# Appendix: The cosine pupil filter as a coherent double focus

**Conventions.** The field is scalar and monochromatic with time factor $e^{-i\omega t}$, and the image space has refractive index 1. Light travels toward the wafer. The coordinate $z$ is measured from best focus back toward the lens, and $k=2\pi/\lambda$. The pupil vector $\boldsymbol\rho$ has length $\rho\le 1$, with $\rho=1$ at the rim. All fields $U$ are envelopes: the axial carrier $e^{-ikz}$ has been removed. The abbreviations are

$$\alpha=\frac{\pi\,\mathrm{NA}^2}{\lambda},\qquad \beta=\alpha b,\qquad S(x)=\frac{\sin x}{x},\quad S(0)=1 .$$

## Problem 1. Defocus in the pupil

Find the factor that a displacement $z$ puts on the plane wave from pupil point $\boldsymbol\rho$, and its paraxial limit.

**Solution.** The wave has direction sine $\mathrm{NA}\,\rho$ and axial wavenumber $k\sqrt{1-\mathrm{NA}^2\rho^2}$ along its travel. Since $z$ points against the travel, its axial factor is $\exp(-ikz\sqrt{1-\mathrm{NA}^2\rho^2})$. Removing the carrier leaves

$$\exp\!\left[ikz\left(1-\sqrt{1-\mathrm{NA}^2\rho^2}\right)\right].$$

To lowest order in $\mathrm{NA}\,\rho$ the bracket is $\mathrm{NA}^2\rho^2/2$, so the paraxial factor is $e^{i\alpha z\rho^2}$. For a source point whose oblique illumination shifts the mask spectrum $A$ by $\mathbf s$ in the pupil, the unfiltered image field is therefore

$$U_0(\mathbf r,z;\mathbf s)=\frac1\pi\int_{\rho\le1}A(\boldsymbol\rho-\mathbf s)\,e^{ik\mathrm{NA}\,\boldsymbol\rho\cdot\mathbf r}\,e^{i\alpha z\rho^2}\,d^2\rho .$$

## Problem 2. The equivalence

Insert the real amplitude filter

$$P(\rho)=\cos\!\left(\frac{\pi\,\mathrm{NA}^2 b\,\rho^2}{\lambda}-\frac{\phi}{2}\right)$$

into the pupil and express the new field $U$ through $U_0$.

**Solution.** Euler's formula, multiplied by the defocus factor, gives

$$P(\rho)\,e^{i\alpha z\rho^2}=\tfrac12\left[e^{-i\phi/2}e^{i\alpha(z+b)\rho^2}+e^{i\phi/2}e^{i\alpha(z-b)\rho^2}\right].$$

Each term is a defocus factor with a shifted $z$ and a constant coefficient. The pupil integral is linear, so for every $\mathbf r$ and $\mathbf s$

$$\boxed{\,U(z)=\tfrac12\left[e^{-i\phi/2}\,U_0(z+b)+e^{i\phi/2}\,U_0(z-b)\right]\,}$$

The first image is focused at $z=-b$, the second at $z=+b$. The argument of the second coefficient exceeds that of the first by $\phi$. This phase refers to envelopes. For full fields $e^{-ikz}U$, the same algebra gives the coefficients the relative phase $\phi-2kb$.

The spectrum $A$ was left arbitrary, so the result holds for any mask pattern. If $P$ is built with the unexpanded phase $kb(1-\sqrt{1-\mathrm{NA}^2\rho^2})$ in place of $\beta\rho^2$, the same steps give the boxed relation without the paraxial expansion.

## Problem 3. Intensity under an extended source

The source points are mutually incoherent and have weights $w_s$ with sum 1. Find the intensity.

**Solution.** The boxed relation holds for each source point separately. Squaring its modulus and then summing gives

$$I(z)=\tfrac14\left[I_0(z+b)+I_0(z-b)\right]+\tfrac12\,\mathrm{Re}\Big[e^{-i\phi}\sum_s w_s\,U_0(z+b;\mathbf s)\,U_0^*(z-b;\mathbf s)\Big],$$

where $I_0=\sum_s w_s|U_0|^2$. The last term distinguishes the filter from two separate exposures, whose intensities add without it. The phase $\phi$ acts through this term alone.

## Problem 4. Axial response of an isolated via

Model the via as a hole centred at $\mathbf r=0$ and so small that $A=1$ at every argument $\boldsymbol\rho-\mathbf s$ that occurs. Find the intensity on its axis.

**Solution.** With $A=1$ the field is the same for all source points, so the source shape drops out. Setting $t=\rho^2$ gives

$$U_0(0,z)=\int_0^1 e^{i\alpha zt}\,dt=e^{i\alpha z/2}\,S(\alpha z/2).$$

Let $u=\alpha z/2$ and $v=\beta/2$. The boxed relation becomes

$$U=\tfrac12e^{iu}\left[e^{-i\psi/2}S(u+v)+e^{i\psi/2}S(u-v)\right],\qquad \psi=\phi-\beta,$$

and hence

$$I=\tfrac14\left[S^2(u+v)+S^2(u-v)+2S(u+v)S(u-v)\cos\psi\right].$$

The phase that governs interference on the axis is $\phi-\beta$, because each defocused image brings its own phase. At $z=0$ the two contributions are in phase for $\phi=\beta$ when $0<v<\pi$. The intensity is even in $z$, with central value $I(0)=S^2(v)\cos^2(\psi/2)$.

## Problem 5. Choosing the phase

For $0<v<\pi$, find $\phi$ such that the axial intensity has zero curvature at $z=0$. If two values result, choose the one with the more sharply curved transverse peak.

**Solution.** $S$ is even and $S'$ is odd. Differentiating twice at $u=0$ gives

$$\frac{d^2I}{du^2}\bigg|_0=S'^2(1-\cos\psi)+S\,S''(1+\cos\psi),$$

with $S$, $S'$ and $S''$ taken at $v$. Since $S>0$ and $S'<0$ on this interval, a zero with $I(0)>0$ requires $S''\le0$, and then

$$\tan^2\frac{\psi}{2}=-\frac{S\,S''}{S'^2},\qquad \phi_\pm=\beta\pm2\arctan\frac{\sqrt{-S\,S''}}{|S'|}.$$

The two phases coincide when $S''=0$. Both signs give the same axial intensity, which contains $\psi$ through $\cos\psi$ alone. For $S''<0$ the transverse profiles differ. At $z=0$,

$$U(r,0)=\int_0^1\cos(\beta t-\phi/2)\,J_0(q\sqrt t)\,dt,\qquad q=k\,\mathrm{NA}\,r .$$

With $J_0(x)=1-x^2/4+\dots$ the normalised intensity is $1-mq^2/2+\dots$, where $m$ is the mean of $t$ weighted by the filter:

$$m=\frac{\int_0^1t\cos(\beta t-\phi/2)\,dt}{\int_0^1\cos(\beta t-\phi/2)\,dt}=\frac12-\frac{S'}{2S}\tan\frac{\psi}{2}.$$

Inserting the two phases yields

$$m_\pm=\tfrac12\left[1\pm\sqrt{-S''/S}\right].$$

The unfiltered pupil has $m=1/2$. For $S''<0$ the choice $\phi_+$ therefore curves the central peak more strongly than the open pupil, and $\phi_-$ less strongly.

## Problem 6. A KrF exposure of an isolated via

Take $\mathrm{NA}=$ 0.55, $b=$ 600 nm and an assumed KrF wavelength of 248 nm. Design the filter by Problem 5 and find where the axial intensity of the via model reaches 0.9 of its central value.

**Solution.** The paraxial rim phase is $\beta=$ 2.30 rad, so $v=$ 1.15. At this $v$ the second derivative is $S''=$ −0.211, which is negative as required. Then

- $\psi=$ 1.77 rad and $\phi_+=$ 4.07 rad;
- $m_+=$ 0.758, against $m_-=$ 0.242 for the other phase;
- $I(0)=$ 0.253, in units of the unfiltered peak.

The filter is $\cos(\beta\rho^2-\phi_+/2)$. Its argument passes $-\pi/2$ at $\rho=$ 0.449. Inside this radius the amplitude is negative, which calls for a phase step of $\pi$; outside it is positive.

The formula of Problem 4 gives these axial intensities, each divided by its own central value:

| $\lvert z\rvert$ (nm) | Open pupil | Cosine filter |
|---|---|---|
| 0 | 1 | 1 |
| 250 | 0.926 | 0.999 |
| 500 | 0.729 | 0.983 |
| 750 | 0.476 | 0.925 |

The open pupil reaches the level 0.9 at $|z|=$ 292 nm, and the filtered pupil at $|z|=$ 814 nm, more than twice as far from focus. The price is the lower central intensity $I(0)$: restoring the unfiltered peak requires the dose to be multiplied by 3.96.

The curve for the cosine filter has a broad, flat top around best focus, while the open-pupil curve falls away much sooner on both sides. Both show the axial intensity of the via model against $z$, each divided by its own central value, at $\mathrm{NA}=$ 0.55, $\lambda=$ 248 nm and, for the filter, $b=$ 600 nm and $\phi=\phi_+$. The horizontal line marks the level 0.9, which the filtered curve crosses more than twice as far from focus as the open-pupil curve.

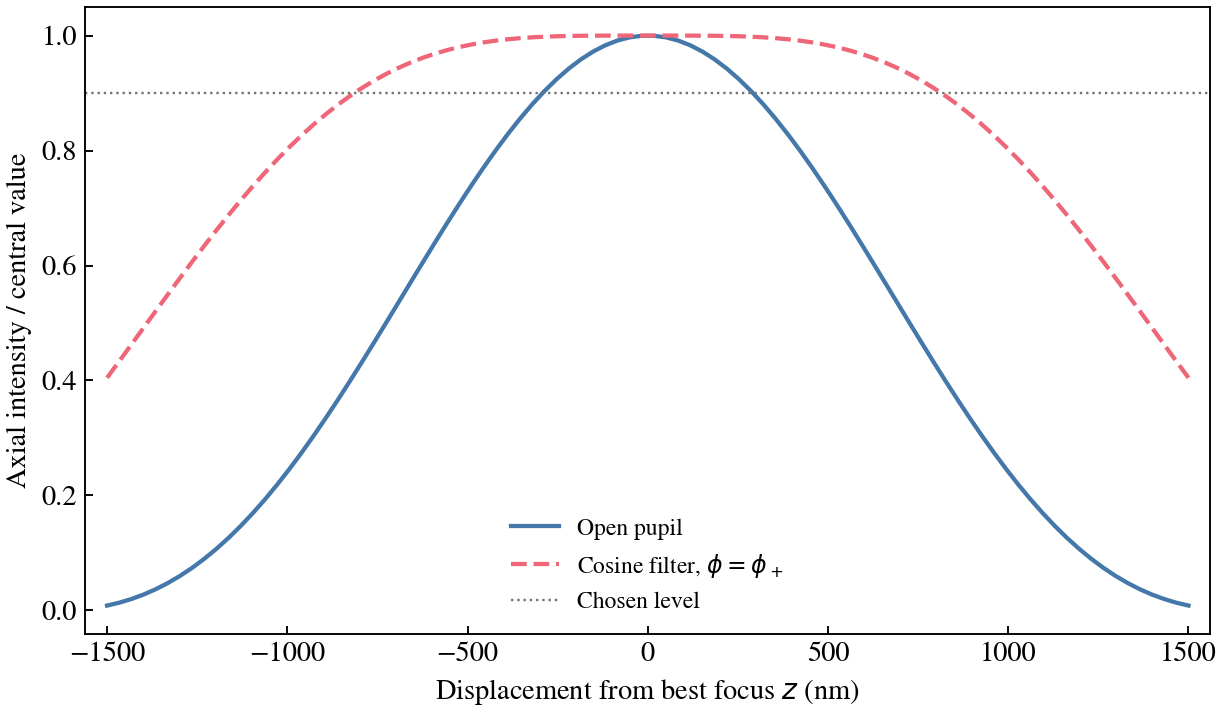

These values belong to the scalar, paraxial model with a point-like via. The unexpanded rim phase of Problem 1, for a displacement $b$, is 2.51 rad, which exceeds $\beta$ by 0.207 rad. Within the paraxial model, one exposure through this filter is the coherent sum of two via images focused at $z=\pm$600 nm, with the relative envelope phase $\phi_+$.